# Surface strain above a Ge island buried in relaxed Si$_{0.7}$Ge$_{0.3}$

**Question**

I have a small Ge island buried under the flat surface of a thick, relaxed Si$_{0.7}$Ge$_{0.3}$ layer. The island wants to be larger than the hole it sits in. What in-plane strain does it produce at the free surface, where is that strain tensile, and where is it most compressive? I would like to see the answer derived in two ways that do not lean on the same elastic solution, with the assumptions of each.

**Answer**

Treat the layer as an isotropic elastic half-space $z\ge 0$, with $z$ pointing down from the free surface. The island has volume $V$, its centre lies at $(0,0,d)$, and its stiffness equals that of the matrix. Its misfit $e$ is the linear stress-free strain along each axis, so the unconstrained relative volume change is $3e$ to first order. For a Ge island in this matrix $e>0$. Strain is measured from the relaxed matrix, and tension is positive.

With Poisson ratio $\nu$ and lateral distance $r$ from the point above the island, the surface in-plane dilation $\theta=\partial_x u_x+\partial_y u_y$ is

$$\boxed{\theta(r)=\frac{(1+\nu)\,eV}{\pi}\,\frac{2d^2-r^2}{(r^2+d^2)^{5/2}}}$$

It is tensile for $r<\sqrt2\,d$, compressive beyond, and most compressive at $r=2d$. Both derivations take the point-source limit: the island's extent goes to zero at fixed $eV$ and $d$.

## Derivation 1: build the displacement field

**The source in an infinite solid.** The stress is the elastic stiffness acting on the total strain minus the misfit strain. Let $\lambda$ and $\mu$ be the Lamé constants, and $\chi$ a function equal to 1 inside the island and 0 outside. With $\mathbf u=\nabla\Phi$, equilibrium reads

$$(\lambda+2\mu)\nabla^2\Phi=(3\lambda+2\mu)\,e\,\chi .$$

Since $(3\lambda+2\mu)/(\lambda+2\mu)=(1+\nu)/(1-\nu)$, replacing $\chi$ by $V\delta^3$ gives

$$\mathbf u_\infty=-A\,\nabla\frac1{R_1},\qquad A=\frac{(1+\nu)eV}{4\pi(1-\nu)},\qquad R_1^2=r^2+(z-d)^2 .$$

**The image terms.** Define $\varphi_1=1/R_1$, $\varphi_2=1/R_2$ with $R_2^2=r^2+(z+d)^2$, and $\psi=\partial_z\varphi_2$. Both $\varphi_2$ and $\psi$ are harmonic for $z\ge0$. Try

$$\mathbf u=-A\left[\nabla\varphi_1+\alpha\nabla\varphi_2+\beta z\nabla\psi+\gamma\psi\,\hat{\mathbf z}\right].$$

Away from the source, equilibrium requires $(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0$. The first two terms satisfy this by themselves. For the others, $\nabla^2(z\nabla\psi)=2\nabla\partial_z\psi$, while $z\nabla\psi$ and $\psi\hat{\mathbf z}$ each have divergence $\partial_z\psi$. Hence

$$2(1-2\nu)\beta+\beta+\gamma=0\quad\Rightarrow\quad \gamma=-(3-4\nu)\beta .$$

**The free surface.** At $z=0$ we have $\varphi_1=\varphi_2$, $\partial_z\varphi_1=-\psi$ and $\partial_z^2\varphi_1=\partial_z\psi$. Two conditions follow.

- Zero shear traction, $\partial_xu_z+\partial_zu_x=0$, gives $-2+2\alpha+\beta+\gamma=0$, so $\alpha=1+(1-2\nu)\beta$.
- Zero normal traction, $\nu\nabla\cdot\mathbf u+(1-2\nu)\partial_zu_z=0$, gives $\nu(\beta+\gamma)+(1-2\nu)(1+\alpha+\beta+\gamma)=0$. With $\beta+\gamma=-2(1-2\nu)\beta$ this becomes $1+\alpha=2(1-\nu)\beta$.

Together they give $\beta=2$, $\alpha=3-4\nu$ and $\gamma=-2(3-4\nu)$. The field decays at infinity, so by the uniqueness theorem of linear elasticity it is the solution.

**The surface strain.** At $z=0$ the lateral displacement carries the factor $1+\alpha=4(1-\nu)$:

$$u_r=-4(1-\nu)A\,\partial_r\frac1{\sqrt{r^2+d^2}}=\frac{(1+\nu)eV}{\pi}\,\frac{r}{(r^2+d^2)^{3/2}} .$$

The in-plane divergence is $\theta=u_r'+u_r/r$. Therefore

$$\theta=\frac{(1+\nu)eV}{\pi}\left[\frac{d^2-2r^2}{(r^2+d^2)^{5/2}}+\frac{1}{(r^2+d^2)^{3/2}}\right],$$

and combining the fractions gives the boxed result.

## Derivation 2: reciprocity and surface waves of load

This route finds the surface dilation without constructing the island's displacement field.

**The reciprocity relation.** Take a second, auxiliary state of the same half-space: no island, but a traction $\mathbf t'$ on the surface, with stress $\sigma'$. The island state has no surface traction. Using the symmetry of the stiffness tensor and equilibrium of both states, Betti's theorem with misfit strain gives

$$\int\mathbf t'\cdot\mathbf u\,dS=\int\sigma'_{ij}\,e\,\delta_{ij}\,\chi\,dV'=eV\,\sigma'_{kk}(0,0,d),$$

where $dV'$ is the volume element and the last step is the point-source limit. The contributions from a distant closing surface vanish if the island's displacement falls as the inverse square of distance and its stress as the inverse cube, while the auxiliary state decays exponentially with depth.

**A load that picks out dilation.** Choose $t'_x=k\sin kx$, which is $-\partial_x\cos kx$, with $k>0$ and the other components zero. Integrating by parts over the surface,

$$\int\mathbf t'\cdot\mathbf u\,dS=\int\theta\cos kx\,dS .$$

The edge term vanishes because $u$ falls as $1/r^2$ while the perimeter grows as $r$.

**The auxiliary stress.** The load causes plane strain in the $xz$ plane. Take the Airy function

$$F=-z\,e^{-kz}\cos kx,\quad \sigma'_{xx}=\partial_z^2F,\quad \sigma'_{zz}=\partial_x^2F,\quad \sigma'_{xz}=-\partial_x\partial_zF .$$

It is biharmonic. At $z=0$ it gives $\sigma'_{zz}=0$, and with outward normal $-\hat{\mathbf z}$ it gives $t'_x=-\sigma'_{xz}=k\sin kx$, as required. Plane strain adds $\sigma'_{yy}=\nu(\sigma'_{xx}+\sigma'_{zz})$, so

$$\sigma'_{kk}=(1+\nu)\nabla^2F=2(1+\nu)k\,e^{-kz}\cos kx .$$

**The inversion.** Evaluated at the island, this yields

$$\int\theta\cos kx\,dS=2(1+\nu)eV\,k\,e^{-kd}.$$

By axial symmetry the left side is the two-dimensional Fourier transform of $\theta$ for any wavevector of magnitude $k$. Inverting it,

$$\theta(r)=\frac{(1+\nu)eV}{\pi}\int_0^\infty k^2e^{-kd}J_0(kr)\,dk .$$

The standard integral $\int_0^\infty e^{-kd}J_0(kr)\,dk=(r^2+d^2)^{-1/2}$, differentiated twice with respect to $d$, gives

$$\theta(r)=\frac{(1+\nu)eV}{\pi}\,\frac{\partial^2}{\partial d^2}\frac1{\sqrt{r^2+d^2}}
=\frac{(1+\nu)eV}{\pi}\,\frac{2d^2-r^2}{(r^2+d^2)^{5/2}} .$$

## Where the surface is stretched and compressed

The sign changes at $r=\sqrt2\,d$. The slope is

$$\theta'(r)=\frac{3(1+\nu)eV}{\pi}\,\frac{r(r^2-4d^2)}{(r^2+d^2)^{7/2}},$$

so $\theta$ falls from $r=0$ to $r=2d$ and then rises towards zero. The greatest compression is thus at $r=2d$, where $\theta(2d)/\theta(0)=-5^{-5/2}$.

"Compressive" here describes the sum of the two in-plane strains. The hoop strain $u_r/r$ is positive at every $r>0$, while the radial strain $u_r'$ is already negative beyond $r=d/\sqrt2$.

Beyond $r=d$ the dilation is smaller in magnitude than either the hoop strain or the radial strain, because these two have opposite signs there. All three are plotted from $r=d$ outwards as fractions of $\theta(0)$, a scaling that removes $e$, $V$, $d$ and $\nu$ from the curves. Radial compression overtakes hoop tension at $r=\sqrt2\,d$, and the net compression is greatest at $r=2d$.

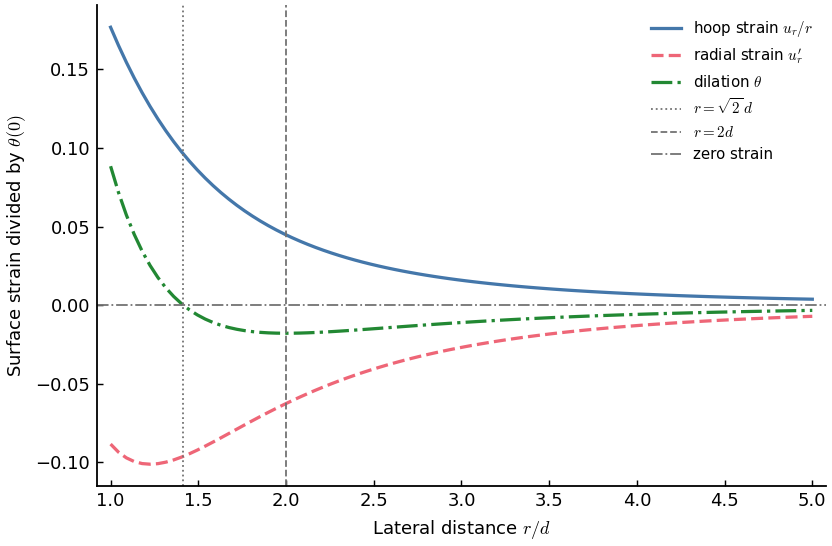

For a model island, take $V=$ 400 nm³ and $d=$ 30 nm, with an assumed misfit $e=$ 0.03 and an assumed Poisson ratio $\nu=$ 0.27. The cube root of the volume is then less than a quarter of the depth. The formula gives:

| Position | $r$ (nm) | $\theta$ |
|---|---:|---:|
| Above the centre | 0 | 3.59 × 10⁻⁴ |
| Change of sign | 42.4 | 0 |
| Greatest compression | 60 | −6.43 × 10⁻⁶ |

## What each route assumes

**Both routes** assume small strains, linear isotropic elasticity, one stiffness for island and matrix, a flat traction-free surface, a half-space without other sources of strain, and a misfit equal along all three axes. Both take the point-source limit, in which the island's shape drops out and $eV$ remains.

**Derivation 1** also assumes that the field decays at infinity, which makes the constructed solution unique. It uses the point source from the start and delivers the displacement throughout the matrix.

**Derivation 2** assumes the stated decay rates of the island's field, so that the distant terms in Betti's theorem and the edge term vanish. It also needs a Fourier transform of $\theta$ that can be inverted. It uses the point source when the auxiliary stress is evaluated at the island's centre, and delivers the surface dilation alone.